# Order three metals by resistivity

Three model metals share one simple cubic band, built from one s-like orbital per site. They differ only in filling:

- **P:** 0.25 electrons per cell
- **Q:** 1.00 electron per cell
- **R:** 1.75 electrons per cell

All have the same mean free path $\lambda$, constant over the Fermi surface, and are at low temperature. Cover panel (b). From the solid blue curve in (a), order P, Q and R by resistivity $\rho_0$, lowest first.

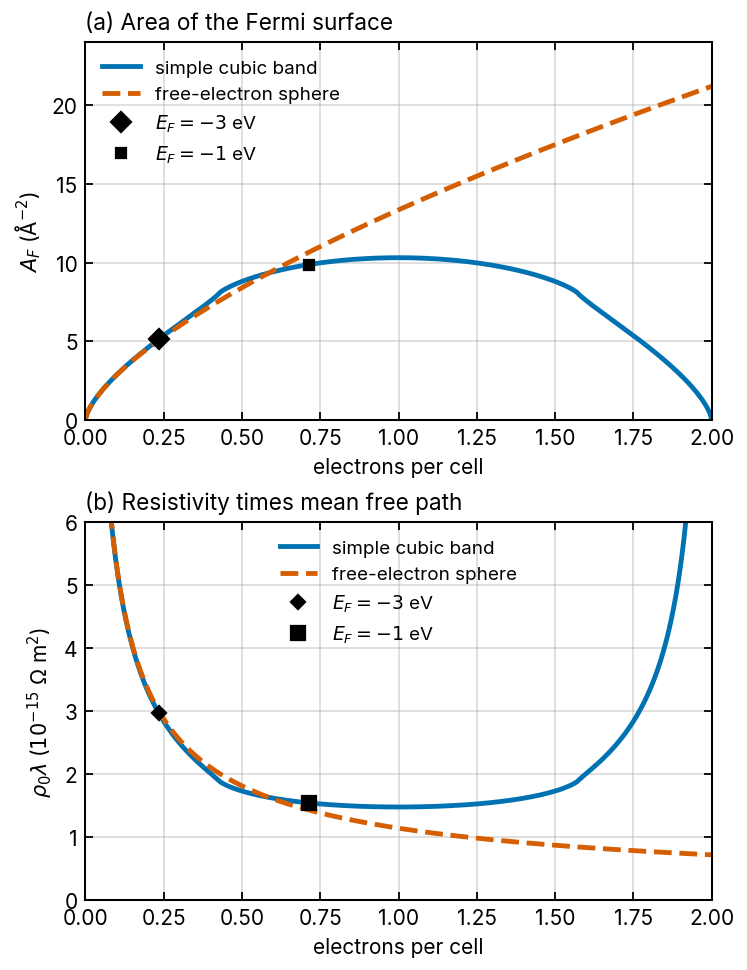

## Line of reasoning

Many people expect R to win, because it has the most electrons. But a weak field changes the occupation only near the Fermi surface. At fixed $\lambda$, the speed cancels and each patch of that surface contributes according to its area and orientation. In a cubic crystal the sum leaves only the total area $A_F$:

$$\rho_0\lambda \propto \frac{1}{A_F}$$

So the order of resistivities is the order of blue heights, reversed. Q stands highest and has the lowest resistivity. P and R stand equally high, so they tie: **Q, then P = R**.

Now read the heights at P and Q and divide. The resistivity of P should exceed that of Q by the same factor, a little under two. Uncover (b) and check it on the blue curve.

**Why do P and R tie?** R has seven times as many electrons as P, but it lacks only 0.25 electrons per cell of a full band. Its Fermi surface encloses a pocket of empty states. In this band, shifting the wavevector $\mathbf{k}$ by the vector from the zone centre to a corner reverses the sign of every energy, so R's empty pocket has exactly the shape of P's filled one.

**Where does the expectation come from?** Follow the dashed curve, the free-electron sphere. It has no band top, so its area keeps growing. At R it is about 3.6 times the blue area, and would make the resistivity too low by that factor. At two electrons per cell the blue area reaches zero: the band is full, and no Fermi surface is left to carry current.